\noindent\textbf{Student.} If I scan film thickness along a wafer diameter and keep reducing the pitch, I get as many readings as I like. Why should that not fix both the variance and the correlation length?

\medskip\noindent\textbf{Lecturer.} We shall prove that it fixes their ratio and neither of them separately. There are three premises. First, the deviation $X(x)$ of the thickness from a known constant mean is a Gaussian process with zero mean and covariance
\begin{equation}
\operatorname{Cov}[X(x),X(x+h)]=\sigma^2 e^{-|h|/\ell},\qquad \sigma^2>0,\quad \ell>0 .
\label{eq:cov}
\end{equation}
Second, the scan covers a fixed interval $0\le x\le T$. Third, the readings $X_i=X(i\Delta)$, $i=0,\dots,n$, are taken without noise at pitch $\Delta=T/n$. Write
\begin{equation}
\rho=e^{-\Delta/\ell},\qquad \kappa=\frac{\sigma^2}{\ell},
\end{equation}
so that readings $k$ steps apart have covariance $\sigma^2\rho^k$. An estimator is a function of the readings. It is consistent if, for all parameter values, it converges in probability to its target as $n\to\infty$ at fixed $T$.

\medskip\noindent\textbf{Student.} Then show me the ratio first. Neighbouring readings become nearly equal, so I would expect their differences to tell me less and less.

\medskip\noindent\textbf{Lecturer.} The differences shrink, but their number grows. Let $D_i=X_i-X_{i-1}$ and $Q_n=\sum_{i=1}^n D_i^2$. Expanding the products with \eqref{eq:cov} gives, for $k\ge1$,
\begin{equation}
\begin{aligned}
\mathrm{E}\,D_i^2&=2\sigma^2(1-\rho),\\
\mathrm{E}\,D_iD_{i+k}&=\sigma^2\left(2\rho^k-\rho^{k+1}-\rho^{k-1}\right)=-\sigma^2(1-\rho)^2\rho^{k-1}.
\end{aligned}
\label{eq:inc}
\end{equation}
With $u=\Delta/\ell$, and hence $n=T/(u\ell)$, the first line yields
\begin{equation}
\mathrm{E}\,Q_n=2n\sigma^2(1-\rho)=2\kappa T\,\frac{1-e^{-u}}{u}\;\longrightarrow\;\frac{2\sigma^2T}{\ell}.
\label{eq:mean}
\end{equation}

\noindent\textbf{Student.} That is an average over many wafers. I have one wafer, and its increments are correlated.

\medskip\noindent\textbf{Lecturer.} So we need the variance. For jointly Gaussian variables of zero mean, Isserlis' theorem gives $\operatorname{Cov}(U^2,V^2)=2(\mathrm{E}\,UV)^2$. There are $n$ diagonal terms and $2(n-k)$ ordered pairs at separation $k$, so
\begin{equation}
\operatorname{Var}Q_n=8n\sigma^4(1-\rho)^2+4\sigma^4(1-\rho)^4\sum_{k=1}^{n-1}(n-k)\rho^{2k-2}.
\end{equation}
The sum is a sum of partial geometric series and equals $n/(1-\rho^2)-(1-\rho^{2n})/(1-\rho^2)^2$. Dividing by the square of the mean,
\begin{equation}
\frac{\operatorname{Var}Q_n}{(\mathrm{E}\,Q_n)^2}=\frac{2}{n}+\frac{1-\rho}{n(1+\rho)}-\frac{1-\rho^{2n}}{n^2(1+\rho)^2}\le\frac{3}{n}.
\label{eq:var}
\end{equation}
Now take $\hat\kappa=Q_n/(2T)$. By Taylor's theorem the factor $(1-e^{-u})/u$ lies between $1-u/2$ and $1$. Mean square error is variance plus squared bias, so
\begin{equation}
\mathrm{E}\left(\frac{\hat\kappa}{\kappa}-1\right)^2\le\frac{3}{n}+\frac{T^2}{4n^2\ell^2}\;\longrightarrow\;0 .
\end{equation}
Thus $Q_n$ tends to $2\sigma^2T/\ell$ in mean square, and by Chebyshev's inequality in probability. One wafer suffices for a consistent estimate of $\kappa$.

\medskip\noindent\textbf{Student.} Then I can finish the job. I estimate $\sigma^2$ by the mean of the squared readings and divide by $\hat\kappa$ to get $\ell$.

\medskip\noindent\textbf{Lecturer.} Your estimator $S_n=(n+1)^{-1}\sum_{i=0}^n X_i^2$ is unbiased. By Isserlis' theorem its variance is $2\sigma^4(n+1)^{-2}\sum_{i,k}\rho^{2|i-k|}$, a Riemann sum with the limit
\begin{equation}
\begin{aligned}
\lim_{n\to\infty}\operatorname{Var}S_n&=\frac{4\sigma^4}{T^2}\int_0^T(T-h)\,e^{-2h/\ell}\,dh\\
&=2\sigma^4\left[\frac{\ell}{T}-\frac{\ell^2}{2T^2}\left(1-e^{-2T/\ell}\right)\right].
\end{aligned}
\label{eq:S}
\end{equation}
The integrand is positive, so the scatter of $S_n$ does not vanish.

\medskip\noindent\textbf{Student.} That is a fault of one estimator. Maximum likelihood, or something cleverer, might succeed.

\medskip\noindent\textbf{Lecturer.} To cover every estimator we compare the probability laws themselves. Define $\varepsilon_i=X_i-\rho X_{i-1}$. For $k<i$,
\begin{equation}
\operatorname{Cov}(\varepsilon_i,X_k)=\sigma^2\left(\rho^{i-k}-\rho\,\rho^{i-1-k}\right)=0,\qquad
v\equiv\operatorname{Var}\varepsilon_i=\sigma^2(1-\rho^2).
\end{equation}
Uncorrelated jointly Gaussian variables are independent, so $\varepsilon_i$ is independent of all earlier readings. The joint density therefore factorises:
\begin{equation}
p=\frac{e^{-X_0^2/(2\sigma^2)}}{\sqrt{2\pi\sigma^2}}\prod_{i=1}^n\frac{e^{-(X_i-\rho X_{i-1})^2/(2v)}}{\sqrt{2\pi v}}.
\label{eq:density}
\end{equation}
Take two models $(\sigma_j^2,\ell_j)$, $j=1,2$, with densities $p_j$. Their Kullback--Leibler divergence is $K_n=\mathrm{E}_1\ln(p_1/p_2)$, where $\mathrm{E}_1$ averages under model 1. Under that model $X_i-\rho_2X_{i-1}=\varepsilon_i+(\rho_1-\rho_2)X_{i-1}$ is a sum of independent terms, with mean square $v_1+(\rho_1-\rho_2)^2\sigma_1^2$. Each of the $n$ factors in the product in \eqref{eq:density} then contributes
\begin{equation}
\frac12\ln\frac{v_2}{v_1}-\frac12+\frac{v_1+(\rho_1-\rho_2)^2\sigma_1^2}{2v_2}.
\end{equation}
The first reading contributes $\frac12 f(\sigma_1^2/\sigma_2^2)$, where $f(z)=z-1-\ln z$ is positive except at $z=1$. Adding the contributions,
\begin{equation}
K_n=\frac12 f\!\left(\frac{\sigma_1^2}{\sigma_2^2}\right)+\frac n2 f\!\left(\frac{v_1}{v_2}\right)+\frac{n\sigma_1^2(\rho_1-\rho_2)^2}{2v_2}.
\label{eq:Kn}
\end{equation}

\noindent\textbf{Student.} Two of those terms carry a factor $n$. Surely the divergence grows without bound.

\medskip\noindent\textbf{Lecturer.} That depends on $\kappa$. For small pitch,
\begin{equation}
v_j=2\kappa_j\Delta\left[1-\frac{\Delta}{\ell_j}+O(\Delta^2)\right],\qquad
\rho_1-\rho_2=\Delta\left(\frac1{\ell_2}-\frac1{\ell_1}\right)+O(\Delta^2).
\end{equation}
If $\kappa_1\ne\kappa_2$, then $v_1/v_2$ tends to $\kappa_1/\kappa_2\ne1$ and the middle term does grow in proportion to $n$. But choose $\kappa_1=\kappa_2=\kappa$, and put $r=\ell_1/\ell_2=\sigma_1^2/\sigma_2^2$. Now $v_1/v_2=1+O(\Delta)$. Since $f$ and its first derivative vanish at $1$, the middle term is $O(n\Delta^2)=O(T\Delta)$ and tends to zero. In the last term $\sigma_1^2=\kappa\ell_1$ and $n\Delta=T$, so it tends to $\frac14T\ell_1(1/\ell_2-1/\ell_1)^2$. Hence
\begin{equation}
K_n\;\longrightarrow\;K_\infty=\frac12\,(r-1-\ln r)+\frac{T}{4\ell_1}\,(1-r)^2<\infty .
\label{eq:Kinf}
\end{equation}
Moreover, the grid with $n$ steps is contained in the grid with $2n$ steps. By the data-processing inequality, discarding readings cannot increase the divergence. Therefore $K_n\le K_{2n}\le K_{4n}\le\dots\le K_\infty$ for every $n$.

\medskip\noindent\textbf{Student.} A finite divergence is still not a statement about my errors.

\medskip\noindent\textbf{Lecturer.} We can turn it into one. Let a rule choose model 2 when the readings fall in a set $A$, and model 1 otherwise. Its error probabilities under models 1 and 2 are $e_1$ and $e_2$, and
\begin{equation}
e_1+e_2=\int_A p_1+\int_{A^c}p_2\;\ge\;m\equiv\int\min(p_1,p_2).
\end{equation}
The minimum and the maximum of the densities add up to $p_1+p_2$, so the maximum integrates to $2-m$. Their product is $p_1p_2$. The Cauchy--Schwarz inequality, followed by Jensen's inequality for the exponential, gives
\begin{equation}
m(2-m)\ge\left(\int\sqrt{p_1p_2}\right)^2=\left(\mathrm{E}_1\,e^{-\frac12\ln(p_1/p_2)}\right)^2\ge e^{-K_n}.
\end{equation}
This says $(1-m)^2\le1-e^{-K_n}$. The larger error probability is at least $m/2$, so
\begin{equation}
\max(e_1,e_2)\ge B(K_n)\ge B(K_\infty)>0,\qquad B(K)=\frac12\left(1-\sqrt{1-e^{-K}}\right),
\label{eq:floor}
\end{equation}
where the second inequality holds because $B$ decreases with $K$. No rule and no pitch gets below this floor.

Now suppose that a quantity $\psi(\sigma^2,\ell)$ takes different values $\psi_1$ and $\psi_2$ in our two models and has a consistent estimator $\hat\psi$. Choose the model whose value is nearer to $\hat\psi$. An error under model $j$ requires $|\hat\psi-\psi_j|\ge|\psi_1-\psi_2|/2$, and consistency sends the probability of that event to zero for both $j$. This contradicts \eqref{eq:floor}. A consistently estimable quantity must therefore be constant along every line $\sigma^2=\kappa\ell$, which makes it a function of $\kappa$ only. Both $\sigma^2$ and $\ell$ vary along such a line, so neither can be estimated consistently.

\medskip\noindent\textbf{Student.} You assumed that the mean thickness is known. Does the conclusion survive if it is not?

\medskip\noindent\textbf{Lecturer.} Both halves survive. A constant mean cancels from the increments, so $\hat\kappa$ is unchanged. An estimator of $\ell$ or $\sigma^2$ that was consistent for every value of the mean would be consistent for one fixed value, which we have just excluded.

\medskip\noindent\textbf{Student.} I still cannot believe that the scan says nothing about $\ell$.

\medskip\noindent\textbf{Lecturer.} It carries a finite amount of information, since $K_\infty$ is positive for $r\ne1$. Put $\ell_1=\ell$ and $\ell_2=\ell e^{\delta}$, so that $r=e^{-\delta}$. Expanding \eqref{eq:Kinf},
\begin{equation}
K_\infty=\frac14\left(1+\frac T\ell\right)\delta^2+O(\delta^3).
\end{equation}
For a smooth family of Gaussian densities, $K_n=\frac12J_n\delta^2+O(\delta^3)$, where $J_n$ is the Fisher information, here about $\ln\ell$ at fixed $\kappa$. From $K_n\le K_\infty$ we get $J_n\le\frac12(1+T/\ell)$. By the Cram\'er--Rao inequality, any unbiased estimator of $\ln\ell$ has a standard deviation
\begin{equation}
s\ge\sqrt{\frac{2}{1+T/\ell}}
\label{eq:CR}
\end{equation}
at every pitch, even when $\kappa$ is known. The same bound holds for $\ln\sigma^2=\ln\kappa+\ln\ell$. It is set by the number of correlation lengths in the scan, and the pitch does not enter.

\medskip\noindent\textbf{Student.} Then what does a finer pitch buy me on a $300$~mm diameter?

\medskip\noindent\textbf{Lecturer.} Take a model film with assumed values $\sigma_1=1$~nm and $\ell_1=50$~mm. Its rival has an assumed $\ell_2=100$~mm and the same $\kappa=0.0200$~nm$^2$/mm, which requires $\sigma_2=1.41$~nm. For both films $Q_n$ tends to $12$~nm$^2$. In the table, the mean and the relative root-mean-square (rms) error of $\hat\kappa$ follow from \eqref{eq:mean} and \eqref{eq:var} for model 1. The last two columns follow from \eqref{eq:Kn}, \eqref{eq:Kinf} and \eqref{eq:floor}.

\begin{center}
\begin{tabular}{cccccc}
\hline
$\Delta$ (mm) & $n$ & $\mathrm{E}\,\hat\kappa/\kappa$ & rms error (\%) & $K_n$ & $B$ (\%)\\
\hline
10 & 30 & 0.906 & 25.7 & 0.4689 & 19.41 \\
1 & 300 & 0.990 & 8.16 & 0.4715 & 19.34 \\
0.1 & 3000 & 0.999 & 2.58 & 0.4716 & 19.34 \\
$\to0$ & $\infty$ & 1 & 0 & 0.4716 & 19.34 \\
\hline
\end{tabular}
\end{center}

Reducing the pitch from 10 to 0.1~mm divides the rms error of $\hat\kappa$ by 9.9, while the divergence between the two films rises by just 0.56\%. At any pitch, every rule for telling them apart errs with a probability of at least 19\% for one of the two. For model 1, \eqref{eq:S} leaves your variance estimate $S_n$ with a limiting relative standard deviation of 55\%, and by \eqref{eq:CR} an unbiased estimate of $\ln\ell$ has a standard deviation of at least 0.53, however densely the diameter is sampled.

The relative rms error of each estimator, $\hat\kappa$ and $S_n$, is plotted against the pitch for model 1, with $T=300$~mm and $\ell_1=50$~mm. The two errors are comparable at coarse pitch, but once $\Delta$ is well below $\ell_1$ the error of $\hat\kappa$ falls as $\sqrt{\Delta}$, while that of $S_n$ stays near the 55\% given by \eqref{eq:S}. The extra readings keep improving the ratio $\sigma^2/\ell$ and do nothing more for your estimate of the variance.

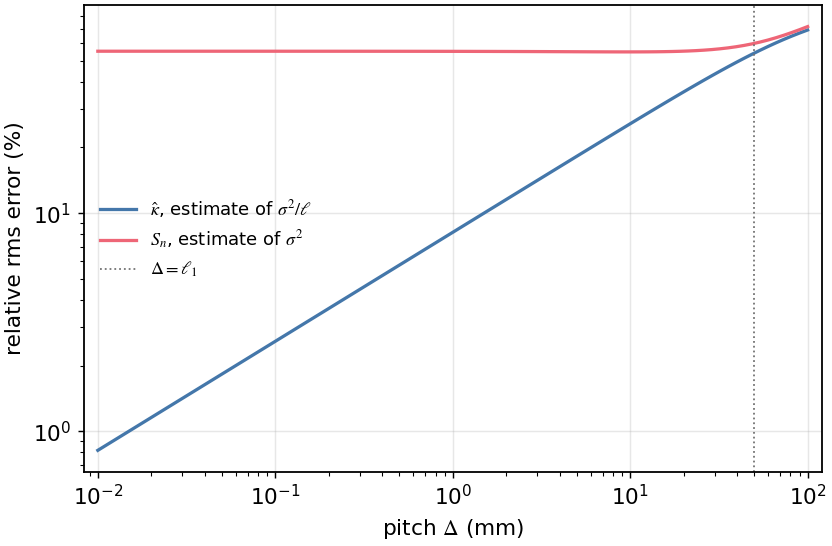

